# The Landau–de Gennes isotropic–nematic transition

## Definitions and premises

The orientational order of a fluid of rod-like molecules, with long axes along unit vectors $\mathbf u$, is described by the real, symmetric, traceless matrix $Q=\langle\mathbf{uu}-I/3\rangle$. Here $\mathbf{uu}$ is a dyadic product and $I$ the unit matrix. A state is *biaxial* if its three eigenvalues differ. It is *uniaxial* if two coincide, and then

$$Q=S\left(\mathbf{nn}-\tfrac13 I\right),\qquad \operatorname{Tr}Q^2=\tfrac23S^2,\qquad \operatorname{Tr}Q^3=\tfrac29S^3, \tag{1}$$

where the unit vector $\mathbf n$ is the director. The state is prolate for $S>0$, oblate for $S<0$ and isotropic for $S=0$. SI units are used, and the premises are as follows.

**P1.** $Q$ is uniform. The free-energy density without a field, measured from that of the isotropic state, is

$$F_0=\tfrac12A\operatorname{Tr}Q^2-\tfrac13B\operatorname{Tr}Q^3+\tfrac14C\left(\operatorname{Tr}Q^2\right)^2,\qquad A=a(T-T^*), \tag{2}$$

with positive constants $a$, $B$, $C$ and $T^*$.

**P2.** The relative permittivity is $\bar\varepsilon I+\Delta\varepsilon\,Q$, with constant $\bar\varepsilon$ and constant $\Delta\varepsilon>0$. A uniform electric field of magnitude $E$ along the unit vector $\mathbf e$ is held fixed in the sample. It adds $-\tfrac12\varepsilon_0E^2(\bar\varepsilon+\Delta\varepsilon\,\mathbf e\cdot Q\mathbf e)$ to the free-energy density. Dropping the term independent of $Q$ leaves

$$F=F_0-h\,\mathbf e\cdot Q\mathbf e,\qquad h=\tfrac12\varepsilon_0\Delta\varepsilon E^2\ge0. \tag{3}$$

**P3.** Equilibrium is the global minimum of $F$ over all symmetric traceless matrices (the mean-field premise). Any other local minimum is called metastable. The results are applied where $S\le1$, as the definition of $Q$ requires.

**P4.** The optical permittivity is $\bar n^2I+\delta\,Q$, with constant $\bar n$ and $\delta$. The birefringence $\Delta n=n_\parallel-n_\perp$ is the difference of the refractive indices for polarisation along and across the director.

## Statement

**(a) Uniaxiality.** Every equilibrium state has the form (1) with $S\ge0$. For $h>0$, $S$ is positive and the director lies along the field. The order parameter obeys

$$h=H(S)\equiv AS-\tfrac13BS^2+\tfrac23CS^3. \tag{4}$$

**(b) Zero field.** On cooling, $S$ jumps from zero to $S_{NI}$ at $A=A_{NI}$, where

$$A_{NI}=\frac{B^2}{27C},\qquad S_{NI}=\frac{B}{3C}. \tag{5}$$

The isotropic state is a local minimum for $A>0$, so $T^*$ is its supercooling limit. The nematic state $S_+$ is a local minimum below the superheating limit $A^{**}$:

$$S_+=\frac{B+\sqrt{B^2-24AC}}{4C},\qquad A^{**}=\frac{B^2}{24C}. \tag{6}$$

**(c) Weak field.** For $A>A_{NI}$ the field induces $S=h/A+O(h^2)$ and the Kerr birefringence

$$\Delta n=\frac{\varepsilon_0\,\Delta\varepsilon\,\delta}{4\bar n\,a}\,\frac{E^2}{T-T^*}+O(E^4). \tag{7}$$

**(d) Critical point.** A weakly ordered *paranematic* state $S_1$ and a nematic state $S_2$ coexist for $A_{NI}<A<A_c$ on the line

$$h=S_c\,(A-A_{NI}),\qquad S_{1,2}=S_c\mp\sqrt{\frac{3(A_c-A)}{2C}}. \tag{8}$$

The line ends at the critical point

$$S_c=\frac{B}{6C},\qquad A_c=\frac{B^2}{18C},\qquad h_c=\frac{B^3}{324C^2}. \tag{9}$$

For $h\ge h_c$ the equilibrium order varies continuously with temperature.

## First derivation: bounds and completed squares

This route bounds $F$ from below by a function of one variable and shows that the bound is attained.

### Reduction to one variable

The eigenvalues of $Q$ sum to zero, so they define a point in a plane. In polar coordinates $s\ge0$ and $\psi$ on that plane they are

$$\tfrac23s\cos\left(\psi+\tfrac{2\pi j}{3}\right),\qquad j=0,1,2.$$

Relabelling the eigenvalues brings the angle into the range $0\le\psi\le\pi/3$, where the one with $j=0$ is the largest. The identities $2\cos^2\phi=1+\cos2\phi$ and $4\cos^3\phi=3\cos\phi+\cos3\phi$ give

$$\operatorname{Tr}Q^2=\tfrac23s^2,\qquad \operatorname{Tr}Q^3=\tfrac29s^3\cos3\psi. \tag{10}$$

It follows that

$$\left(\operatorname{Tr}Q^3\right)^2=\tfrac16\left(\operatorname{Tr}Q^2\right)^3\cos^23\psi\le\tfrac16\left(\operatorname{Tr}Q^2\right)^3.$$

For $s>0$ equality holds at $\psi=0$, the prolate state with $S=s$, and at $\psi=\pi/3$, the oblate state with $S=-s$.

A second bound controls the field term. A diagonal element of a symmetric matrix cannot exceed its largest eigenvalue, so $\mathbf e\cdot Q\mathbf e\le\tfrac23s\cos\psi\le\tfrac23s$. Inserting (10) in (3) and separating the two deficits gives

$$F=f(s)+\tfrac{2}{27}Bs^3\,(1-\cos3\psi)+h\left(\tfrac23s-\mathbf e\cdot Q\mathbf e\right), \tag{11}$$

$$f(s)=\tfrac13As^2-\tfrac{2}{27}Bs^3+\tfrac19Cs^4-\tfrac23hs. \tag{12}$$

Both terms that follow $f$ in (11) are non-negative. For $s>0$ the first vanishes if and only if $\psi=0$. For $h>0$ the second then vanishes if and only if $\mathbf n=\pm\mathbf e$. At each $s$ the lowest free energy is therefore $f(s)$, and it belongs to a prolate uniaxial state with $S=s$.

The problem is now to minimise $f(S)$ for $S\ge0$. Since $F\ge f(s)$ and $s$ depends continuously on $Q$, each local minimum of $f$ on this half-line is also a local minimum of $F$. Differentiation gives $f'=\tfrac23[H(S)-h]$, which yields (4). For $h>0$ the slope $f'(0)$ is negative, so the minimum has $S>0$. This proves (a).

### Zero field

At $h=0$, completing the square in (12) gives

$$f=\tfrac13\left(A-\frac{B^2}{27C}\right)S^2+\tfrac19CS^2\left(S-\frac{B}{3C}\right)^2. \tag{13}$$

For $A>A_{NI}$ this is positive at every $S\ne0$, and the isotropic state is the equilibrium. At $A=A_{NI}$ it has two zeros, $S=0$ and $S=S_{NI}$, and is positive elsewhere. For $A<A_{NI}$ it is negative at $S_{NI}$, so an ordered state lies below the isotropic one. This proves (5).

Completing the square in the derivative gives

$$f'=\tfrac49CS\left[\left(S-\frac{B}{4C}\right)^2-\frac{3(A^{**}-A)}{2C}\right].$$

For $A<A^{**}$ the bracket changes from negative to positive at $S_+$, which is thus a minimum. At $A^{**}$ its two zeros merge at $B/(4C)$, and at higher $A$ the function $f$ increases for all $S>0$. Near the origin the leading term is $AS^2/3$, so $S=0$ is a minimum for $A>0$ and a maximum for $A<0$. This completes (b).

### Weak field

For $A>A_{NI}$ the zero-field global minimum is unique, so the minimum in a field tends to $S=0$ as $h\to0$. Near the origin

$$f=\tfrac13A\left(S-\frac hA\right)^2-\frac{h^2}{3A}+O(S^3),$$

which places it at $S=h/A+O(h^2)$. By P4, $n_\parallel^2-n_\perp^2=\delta S$, so that

$$\Delta n=\frac{\delta S}{n_\parallel+n_\perp}=\frac{\delta S}{2\bar n}+O(S^2).$$

Substituting $h$ from (3) and $A$ from (2) gives (7).

### Coexistence in a field

For $S>0$ the difference $f(-S)-f(S)=\tfrac{4}{27}BS^3+\tfrac43hS$ is positive. The global minimum of $f$ may therefore be sought on the whole real line. The shift $S=S_c+x$ with $S_c=B/(6C)$ removes the cubic term:

$$f=f(S_c)+\tfrac13(A-A_c)x^2+\tfrac19Cx^4-\tfrac23\eta x,\qquad \eta=h-S_c(A-A_{NI}), \tag{14}$$

with $A_c=B^2/(18C)$. Its stationary points obey

$$\eta=(A-A_c)x+\tfrac23Cx^3. \tag{15}$$

If $\eta\ne0$, the single odd term in (14) gives the global minimum the sign of $\eta$. Equation (15) has one root of that sign, so the equilibrium is unique.

If $\eta=0$, the function is even in $x$. It has one minimum for $A\ge A_c$, and two equal minima at $x^2=3(A_c-A)/(2C)$ for $A<A_c$. This is (8). The two minima merge at $A_c$, where $h=S_c(A_c-A_{NI})=B^3/(324C^2)$. For $h\ge h_c$ the global minimum is unique at every temperature and hence moves continuously. This proves (d).

## Second derivation: stationary states, normal modes and equal areas

This route finds the local minima in the full five-dimensional space of $Q$ and then compares their free energies. It uses neither of the two bounds.

### Variations

Because $C>0$, the quartic term makes $F$ grow without limit as $\operatorname{Tr}Q^2\to\infty$. A global minimum therefore exists and is a stationary point. Replace $Q$ by $Q+X$, with $X$ symmetric and traceless, and write $w=A+C\operatorname{Tr}Q^2$. The change of first order in $X$ is

$$F^{(1)}=\operatorname{Tr}\left[X\left(wQ-BQ^2-h\,\mathbf{ee}\right)\right].$$

It vanishes for all such $X$ when the inner bracket is a multiple $\mu$ of the unit matrix:

$$wQ-BQ^2-h\,\mathbf{ee}=\mu I. \tag{16}$$

The change of second order is

$$F^{(2)}=\tfrac12w\operatorname{Tr}X^2-B\operatorname{Tr}(QX^2)+C\left[\operatorname{Tr}(QX)\right]^2. \tag{17}$$

### Form of the local minima

At $h=0$, equation (16) makes all three eigenvalues roots of the same quadratic, $wq-Bq^2=\mu$. Two of them must coincide, so every stationary state has the form (1).

For $h>0$, equation (16) expresses $\mathbf{ee}$ as a polynomial in $Q$. The two matrices then commute, and $\mathbf e$ is an eigenvector of $Q$. Call its eigenvalue $q_3$ and the others $q_1$ and $q_2$. Subtracting the diagonal elements of (16) in pairs and using $q_1+q_2+q_3=0$ gives

$$\begin{aligned}(q_3-q_1)(w+Bq_2)&=h,\\ (q_3-q_2)(w+Bq_1)&=h,\\ (q_1-q_2)(w+Bq_3)&=0.\end{aligned} \tag{18}$$

Rotating $Q$ by an angle $\theta$ in the plane of axes 1 and 3 leaves $F_0$ unchanged and changes $F$ by $h(q_3-q_1)\sin^2\theta$. A local minimum thus has $q_3\ge q_1$. The first line of (18) excludes equality and then shows that $w+Bq_2>0$. The same argument for axis 2 gives $q_3>q_2$. Hence

$$w+Bq_3>w+Bq_2>0,$$

and the third line forces $q_1=q_2$. Every local minimum in a field is therefore uniaxial about $\mathbf e$, with $S=\tfrac32q_3>0$.

Inserting $q_3=2S/3$, $q_1=q_2=-S/3$ and $w=A+\tfrac23CS^2$ in the first line of (18) gives (4). The same subtraction gives (4) at $h=0$, with axis 3 along the director.

### Normal modes

Let $\mathbf l$, $\mathbf m$, $\mathbf n$ be orthonormal. The five matrices below are orthonormal under the scalar product $\operatorname{Tr}(XY)$. Expanding $X$ in them with amplitudes $\xi_i$ turns (17), at a uniaxial state, into $\tfrac12\sum_ik_i\xi_i^2$.

| Mode | Matrices | Stiffness |
|---|---|---|
| amplitude | $\sqrt{3/2}\,(\mathbf{nn}-I/3)$ | $k_a=A-\tfrac23BS+2CS^2$ |
| tilt | $(\mathbf{ln}+\mathbf{nl})/\sqrt2$, $(\mathbf{mn}+\mathbf{nm})/\sqrt2$ | $k_t=A-\tfrac13BS+\tfrac23CS^2$ |
| biaxial | $(\mathbf{ll}-\mathbf{mm})/\sqrt2$, $(\mathbf{lm}+\mathbf{ml})/\sqrt2$ | $k_b=A+\tfrac23BS+\tfrac23CS^2$ |

At a stationary state with $S\ne0$, equation (4) reduces these to

$$k_a=H'(S),\qquad k_t=\frac hS,\qquad k_b=\frac hS+BS.$$

At $h=0$ the isotropic state has all five stiffnesses equal to $A$, so it is stable for $A>0$ and unstable for $A<0$. The nonzero roots of $H(S)=0$ are

$$S_\pm=\frac{B\pm\sqrt{B^2-24AC}}{4C},$$

and they are real for $A\le B^2/(24C)$. On them $k_t=0$, since the tilt modes rotate the director at constant $F$. The other stiffnesses are

$$k_b=BS_\pm,\qquad k_a=\pm\tfrac13S_\pm\sqrt{B^2-24AC}.$$

The root $S_-$ is unstable: through $k_a$ when it is positive, and through $k_b$ when it is negative. The root $S_+$ is stable for $A<A^{**}$. This completes (a) and proves (6) and both stability limits.

### Equal areas

Taking $X=(\mathbf{nn}-I/3)\,dS$ in $F^{(1)}$ gives $dF/dS=\tfrac23[H(S)-h]$ along the uniaxial states. Two minima $S_1<S_2$ are separated by a maximum $S_m$, and these three points are the roots of the cubic:

$$H(S)-h=\tfrac23C(S-S_1)(S-S_m)(S-S_2).$$

Integration gives the difference of the free energies,

$$F(S_2)-F(S_1)=\tfrac23\int_{S_1}^{S_2}[H(S)-h]\,dS=\frac{C}{27}(S_2-S_1)^3(2S_m-S_1-S_2). \tag{19}$$

Comparing the coefficients of the factored cubic with those of (4) gives Vieta's relations:

$$S_1+S_m+S_2=\frac{B}{2C},\qquad S_1S_2+S_m(S_1+S_2)=\frac{3A}{2C},\qquad S_1S_mS_2=\frac{3h}{2C}. \tag{20}$$

Coexistence means that (19) vanishes, which is Maxwell's equal-area rule. It requires $2S_m=S_1+S_2$. The first of relations (20) then gives $S_m=B/(6C)$ and $S_1+S_2=B/(3C)$. The second and third give

$$S_1S_2=\frac{3}{2C}\left(A-\frac{B^2}{27C}\right),\qquad h=\frac{B}{6C}\left(A-\frac{B^2}{27C}\right).$$

The sum and the product fix the difference:

$$(S_2-S_1)^2=\frac6C\left(\frac{B^2}{18C}-A\right).$$

These results are (8). At $h=0$ they give $A=A_{NI}$, $S_1=0$ and $S_2=S_{NI}$, which is (5). At a stationary state $\partial F/\partial A=S^2/3$, so $F(S_2)-F(S_1)$ increases with $A$ at fixed $h$. The more ordered state is therefore the equilibrium on the cold side of the line.

The three roots merge at the values (9). No two minima have equal free energy for $h\ge h_c$, so the equilibrium is then unique and continuous in temperature. At the critical point $k_a=0$, whereas $k_t=B^2/(54C)$ and $k_b=5B^2/(27C)$ are positive. The amplitude mode is thus the one that becomes soft. This completes (b) and (d).

### Linear response

At $Q=0$ and $h=0$ the stiffness matrix is $A$ times the unit matrix. For $A>0$ the implicit function theorem therefore gives a single stationary branch through this point, and for $A>A_{NI}$ it is the equilibrium at small $h$. The traceless part of (16), linearised in $Q$, is

$$AQ=h\left(\mathbf{ee}-\tfrac13I\right),$$

so $S=h/A+O(h^2)$. The principal indices from P4 are $n_\parallel=(\bar n^2+\tfrac23\delta S)^{1/2}$ and $n_\perp=(\bar n^2-\tfrac13\delta S)^{1/2}$. To first order their difference is $\delta h/(2\bar nA)$, which is (7).

## What each route assumes

Both routes rest on P1–P3, and both need P4 for the step from $S$ to $\Delta n$. The linear law $A=a(T-T^*)$ converts conditions on $A$ into temperatures and turns the response $1/A$ into $1/(T-T^*)$.

**The first route** needs $B>0$ and $h\ge0$, so that one and the same matrix makes both deficits in (11) vanish. Its reduction compares matrices of equal $\operatorname{Tr}Q^2$ and takes no derivative with respect to $Q$. The proof of uniaxiality therefore holds with any function of $\operatorname{Tr}Q^2$ in place of the quadratic and quartic terms, provided a minimum exists. The completed square (13) and the shift (14) use the quartic form of $f$ and $C>0$. The route identifies the global minimum directly and establishes local minima on the prolate half-line, without classifying the other stationary states.

**The second route** needs a differentiable $F$, and $C>0$ for the existence of a minimum. Uniaxiality at zero field uses $B\ne0$ and the fact that (16) is quadratic in $Q$ at given $w$. The signs $B>0$ and $h>0$ enter in the inequalities after (18), and $B>0$ enters again in the instability of oblate states. The equal-area step takes $F$ to be defined on the unstable states between the minima, as P1 provides, and (20) uses the cubic form of $H$. This route classifies all local minima, so it also proves that no biaxial or oblate state is metastable under these premises.

## A model nematic in an electric field

Let $T_{NI}$, $T^{**}$ and $T_c$ be the temperatures at which $A$ equals $A_{NI}$, $A^{**}$ and $A_c$. By (5), (6) and (9), their distances above $T^*$ stand in the ratio $8:9:12$ for any $a$, $B$ and $C$. Equations (3) and (9) give the critical field

$$E_c=\frac{B}{9C}\sqrt{\frac{B}{2\varepsilon_0\Delta\varepsilon}}.$$

With $r=(E/E_c)^2\le1$, the coexistence line (8) becomes

$$T=T_{NI}+r\,(T_c-T_{NI}),\qquad S_{1,2}=S_c\left(1\mp\sqrt{1-r}\right).$$

The orientational entropy density is $-\partial F/\partial T=-aS^2/3$. The latent heat per unit volume is therefore

$$L=\tfrac13aT\left(S_2^2-S_1^2\right)=\tfrac43aTS_c^2\sqrt{1-r}.$$

Take a model liquid crystal with the following assumed parameters: $a$ = 0.1 J/(cm³ K), $B$ = 3 J/cm³, $C$ = 2.5 J/cm³, $T^*$ = 300 K, $\Delta\varepsilon$ = 20, $\bar n$ = 1.6 and $\delta$ = 1. All the numbers below are the model's. Its zero-field transition lies at 301.33 K and its superheating limit at 301.50 K. The critical field is 123 kV/cm, and the coexistence line runs as follows.

| $E/E_c$ | $T$ (K) | $S_1$ | $S_2$ | $L$ (J/cm³) |
|---|---|---|---|---|
| 0 | 301.33 | 0 | 0.400 | 1.61 |
| 1/2 | 301.50 | 0.027 | 0.373 | 1.39 |
| 3/4 | 301.71 | 0.068 | 0.332 | 1.06 |
| 1 | 302.00 | 0.200 | 0.200 | 0 |

At 305 K and 10 kV/cm, the Kerr law (7) gives $\Delta n$ = 5.534 × 10⁻⁵. Solving the cubic (4) and using the unexpanded indices gives 5.536 × 10⁻⁵. At the critical point the birefringence is 0.0621, and the linear response $h_c/A_c=B/(18C)$ accounts for one third of $S_c$.

The behaviour near the critical point follows from (8) and (15). The jump $S_2-S_1$ closes as $(T_c-T)^{1/2}$. On the continuation of the coexistence line above $T_c$, where $\eta=0$, the susceptibility is $\partial S/\partial h=1/[a(T-T_c)]$. On the critical isotherm, $S-S_c=[3(h-h_c)/(2C)]^{1/3}$, with the real cube root.

The jump in $S$ shrinks and moves to higher temperature as the field grows, staying centred on $S_c$ = 0.200. The figure shows the model's equilibrium order, from (15), at five fixed fields, on a temperature scale that is 0 at $T_{NI}$ = 301.33 K and 1 at $T_c$ = 302.00 K. At $E_c$ = 123 kV/cm the jump has closed to a vertical tangent at $T_c$, and in the stronger field the order varies smoothly.

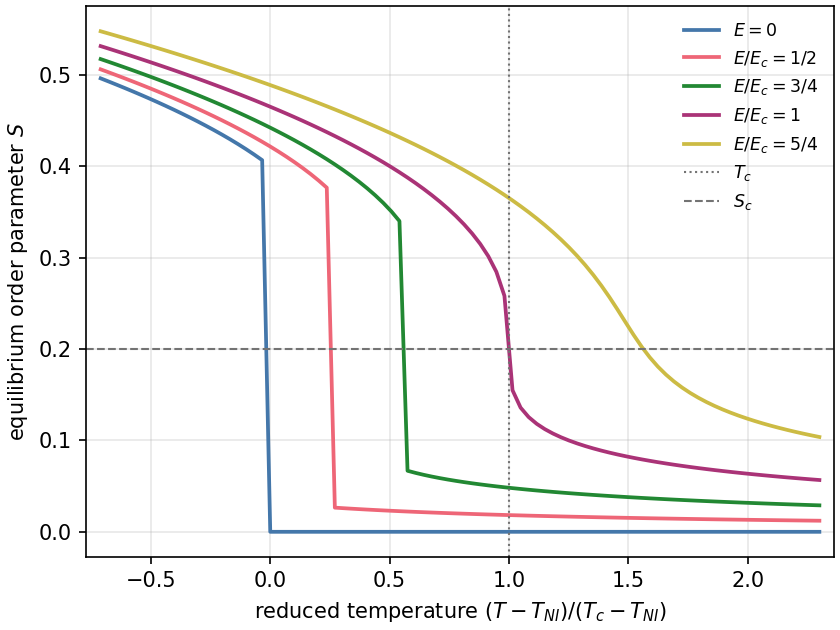

